# Field strengths that outweigh the other corrections at a GaAs wall

A shallow donor on an ideal hard wall in GaAs binds its electron by 1.37 meV in flat bands. Panel (a) shows how much each effect, taken alone, adds to this. The field curve is variational, with binding counted from the subband bottom. Read off where it crosses the three lowest lines.

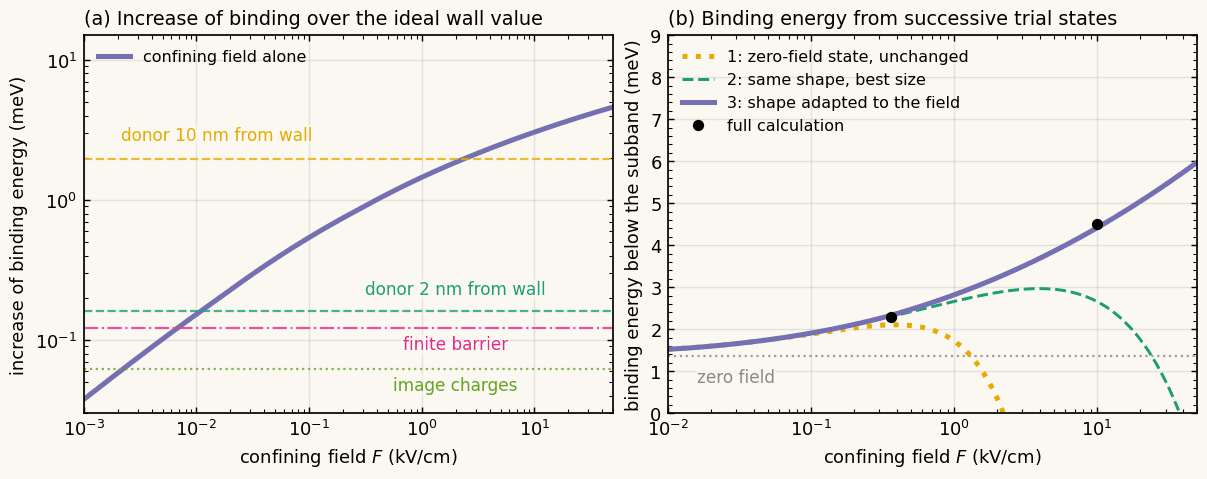

| Effect | Added binding (meV) | Field with equal effect (kV/cm) |
|---|---:|---:|
| Image charges | 0.06 | 0.002 |
| Finite barrier | 0.12 | 0.007 |
| Donor 2 nm from wall | 0.16 | 0.01 |

These three corrections are at most 12% of the ideal value, and tiny fields match them. Doubling the gain takes roughly three times the field, close to $\Delta E_b\propto F^{2/3}$, where $\Delta E_b$ is the added binding and $F$ the field. The subband bottom rises as $F^{2/3}$, the donor level only linearly at first, so the gain has no linear weak-field regime.

Extended from the last row, this power law would reach the yellow 10 nm line near 0.4 kV/cm. The actual crossing lies well to the right, because the donor level's own rise increasingly offsets the subband's. Beyond that crossing, the field is the largest effect drawn; between 0.01 kV/cm and there, donor position can still outweigh it.